# Three coefficients from a (111) rosette

**Student:** I have a p-type silicon rosette on a (111) wafer, and I want $\pi_{11}$, $\pi_{12}$ and $\pi_{44}$. Three arms, three unknowns. What is there to discuss?

**Lecturer:** Whether the three arms give three independent equations. Here are readings made for the exercise and rounded as data are. Tension is positive. Arm A lies along a uniaxial in-plane tension $\sigma$ = 50 MPa, arm B at $\pi/4$ to it and arm C at $\pi/2$. In a separate run arm A sits under hydrostatic pressure $p$ = 100 MPa.

| Reading | Fractional resistivity change (%) |
|---|---|
| $r_A$, tension | 3.492 |
| $r_B$, tension | 1.179 |
| $r_C$, tension | −1.125 |
| $r_H$, pressure | −0.402 |

Each reading has an independent standard error $s$ = 0.005 %, rounding included. The tension has a relative standard error $g$ = 1 %, common to the three arms and independent of $s$. Take the pressure and the arm angles as exactly known. Changes of length and cross-section have already been removed from the readings.

**Student:** You forgot the direction of the load relative to the crystal axes.

**Lecturer:** Let's see whether we need it. The model is linear piezoresistance of a cubic crystal, with uniform stress and current along each arm. In the cube axes, a normal stress changes the resistivity parallel to it through $\pi_{11}$ and perpendicular to it through $\pi_{12}$. For shear the convention is $\Delta\rho_{ij}/\rho=\pi_{44}\sigma_{ij}$, $i\ne j$. Together,

$$\frac{\Delta\rho}{\rho}=\pi_{12}\,(\mathrm{tr}\,\sigma)\,I+\pi_{44}\,\sigma+D\,\mathrm{diag}(\sigma_{11},\sigma_{22},\sigma_{33}),\qquad D=\pi_{11}-\pi_{12}-\pi_{44}.$$

The last term is the one that knows where the cube axes are.

**Student:** So the angle matters unless $D=0$.

**Lecturer:** Test that in the plane. Let $u$ be the current direction and $v$ the in-plane direction perpendicular to it:

$$u_i=\sqrt{\tfrac23}\cos\theta_i,\quad v_i=-\sqrt{\tfrac23}\sin\theta_i,\quad \theta_i=\theta+\tfrac{2\pi i}{3},\quad i=0,1,2.$$

Both are unit vectors perpendicular to $(1,1,1)$ and to each other. For in-plane stress with components $\sigma_{uu},\sigma_{vv},\sigma_{uv}$, projecting the tensor on $u$ gives

$$\frac{\Delta\rho_{uu}}{\rho}=\pi_{12}(\sigma_{uu}+\sigma_{vv})+\pi_{44}\sigma_{uu}+D\Big[\sigma_{uu}\sum u_i^4+\sigma_{vv}\sum u_i^2v_i^2+2\sigma_{uv}\sum u_i^3v_i\Big].$$

The products of four sines and cosines contain a constant and harmonics in $2\theta_i$ and $4\theta_i$. Each such harmonic sums to zero over three angles spaced by $2\pi/3$. The constants leave

$$\sum u_i^4=\tfrac12,\qquad \sum u_i^2v_i^2=\tfrac16,\qquad \sum u_i^3v_i=0.$$

Therefore $\Delta\rho_{uu}/\rho=\pi_L\sigma_{uu}+\pi_T\sigma_{vv}$, with

$$\boxed{\pi_L=\frac{\pi_{11}+\pi_{12}+\pi_{44}}2,\qquad \pi_T=\frac{\pi_{11}+5\pi_{12}-\pi_{44}}6}$$

for every $\theta$. The load direction relative to the crystal axes drops out.

**Student:** But arm B sees shear in its own frame. Surely that gives the third equation.

**Lecturer:** Its shear coefficient is $2D\sum u_i^3v_i=0$. An arm at angle $\varphi$ to the tension has $\sigma_{uu}=\sigma\cos^2\varphi$ and $\sigma_{vv}=\sigma\sin^2\varphi$, so

$$r_A=\sigma\pi_L,\qquad r_B=\tfrac12\sigma(\pi_L+\pi_T),\qquad r_C=\sigma\pi_T.$$

Arm B repeats the mean of A and C. You can add any multiple of $(-3,1,2)$ to $(\pi_{11},\pi_{12},\pi_{44})$ without changing $\pi_L$ or $\pi_T$.

**Student:** Then I could have left arm B out.

**Lecturer:** It checks the model. The combination $d=r_A-2r_B+r_C$ should vanish, with standard error $\sqrt{1+4+1}\,s=\sqrt6\,s$. The data give $d$ = 0.009 %, against a standard error of 0.012 %. The readings pass. Arm B also enters the least-squares fit with equal weights:

$$\pi_L=\frac{5r_A+2r_B-r_C}{6\sigma},\qquad \pi_T=\frac{-r_A+2r_B+5r_C}{6\sigma}.$$

This gives $\pi_L$ = 0.6981 GPa⁻¹ and $\pi_T$ = -0.2253 GPa⁻¹.

**Student:** And the pressure run breaks the tie?

**Lecturer:** Put $\sigma_{ij}=-p\,\delta_{ij}$ into the tensor law. Every direction then has $r_H=-p\,(\pi_{11}+2\pi_{12})$. Define

$$H=\pi_{11}+2\pi_{12}=-r_H/p.$$

Adding $(-3,1,2)$ to the coefficients changes $H$ by $-1$, so the ambiguity is gone. Here $H$ = 0.0402 GPa⁻¹.

Now eliminate. From $2\pi_L+6\pi_T=2\pi_{11}+6\pi_{12}$ we get $\pi_{11}+3\pi_{12}=\pi_L+3\pi_T$. Subtracting $H$ gives $\pi_{12}$, and the other two follow:

$$\pi_{12}=\pi_L+3\pi_T-H,$$
$$\pi_{11}=H-2\pi_{12}=3H-2\pi_L-6\pi_T,$$
$$\pi_{44}=2\pi_L-\pi_{11}-\pi_{12}=3\pi_L+3\pi_T-2H.$$

**Student:** Fine. For the errors I put the same percentage on all three.

**Lecturer:** The formulas say otherwise. Write $e=s/\sigma$ and $h=s/p$. From the fit weights, the reading errors give

$$\mathrm{Var}\,\pi_L=\mathrm{Var}\,\pi_T=\tfrac56e^2,\qquad \mathrm{Cov}(\pi_L,\pi_T)=-\tfrac16e^2,\qquad \mathrm{Var}\,H=h^2.$$

For $\pi_L+3\pi_T$ the variance is $\tfrac56(1+9)e^2-6\cdot\tfrac16e^2=\tfrac{22}{3}e^2$. For $3(\pi_L+\pi_T)$ it is $9\left(\tfrac53-\tfrac13\right)e^2=12e^2$.

A relative error $\delta$ in the tension changes both $\pi_L$ and $\pi_T$ by the factor $1-\delta$ to first order. Adding the independent variances,

$$\mathrm{Var}\,\pi_{11}=\tfrac{88}{3}e^2+9h^2+4g^2(\pi_L+3\pi_T)^2,$$
$$\mathrm{Var}\,\pi_{12}=\tfrac{22}{3}e^2+h^2+g^2(\pi_L+3\pi_T)^2,$$
$$\mathrm{Var}\,\pi_{44}=12e^2+4h^2+9g^2(\pi_L+\pi_T)^2.$$

All entries below are in GPa⁻¹; the last three columns are standard errors.

| Coefficient | Value | From readings | From tension | Total |
|---|---|---|---|---|
| $\pi_{11}$ | 0.0762 | 0.0056 | 0.0004 | 0.0056 |
| $\pi_{12}$ | -0.0180 | 0.0028 | 0.0002 | 0.0028 |
| $\pi_{44}$ | 1.3380 | 0.0036 | 0.0142 | 0.0146 |

**Student:** So a better ohmmeter won't rescue $\pi_{44}$?

**Lecturer:** Not by itself: the tension contributes more to its error than the readings do. For $\pi_{11}$ and $\pi_{12}$ the order is reversed. Their tension error is proportional to $\pi_L+3\pi_T$, where the two terms have opposite signs and largely cancel in these data.

The error of $\pi_{44}$ levels off near 0.0142 GPa⁻¹ as the readings improve, while those of $\pi_{11}$ and $\pi_{12}$ fall far below it. The curves give the total standard errors against $s$, with the readings themselves, $\sigma$ = 50 MPa, $p$ = 100 MPa and $g$ = 1 % held fixed. The vertical line marks our $s$ = 0.005 %.

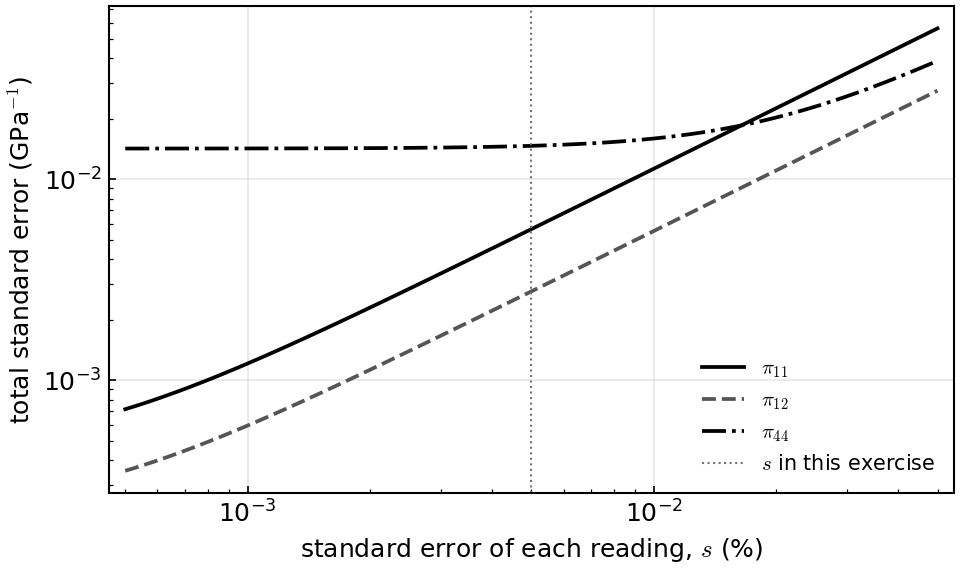

**Student:** One last objection. If I rebuild $\pi_L$ from your table, adding the reading errors in quadrature, I get 0.0036 GPa⁻¹. That is more than three times the reading error of the fit, 0.0009 GPa⁻¹. Something is inconsistent.

**Lecturer:** Quadrature assumes independent errors, and your three coefficients share the same readings. In the sum $\pi_{11}+\pi_{12}+\pi_{44}$ the pressure reading enters with weights $3-1-2=0$ and cancels. The tension readings recombine to $2\pi_L$, whose reading error is $2\sqrt{5/6}\,e$. Half of that is the error of the fit. Keep the covariances with the coefficients, and the rebuilt $\pi_L$ has the error it started with.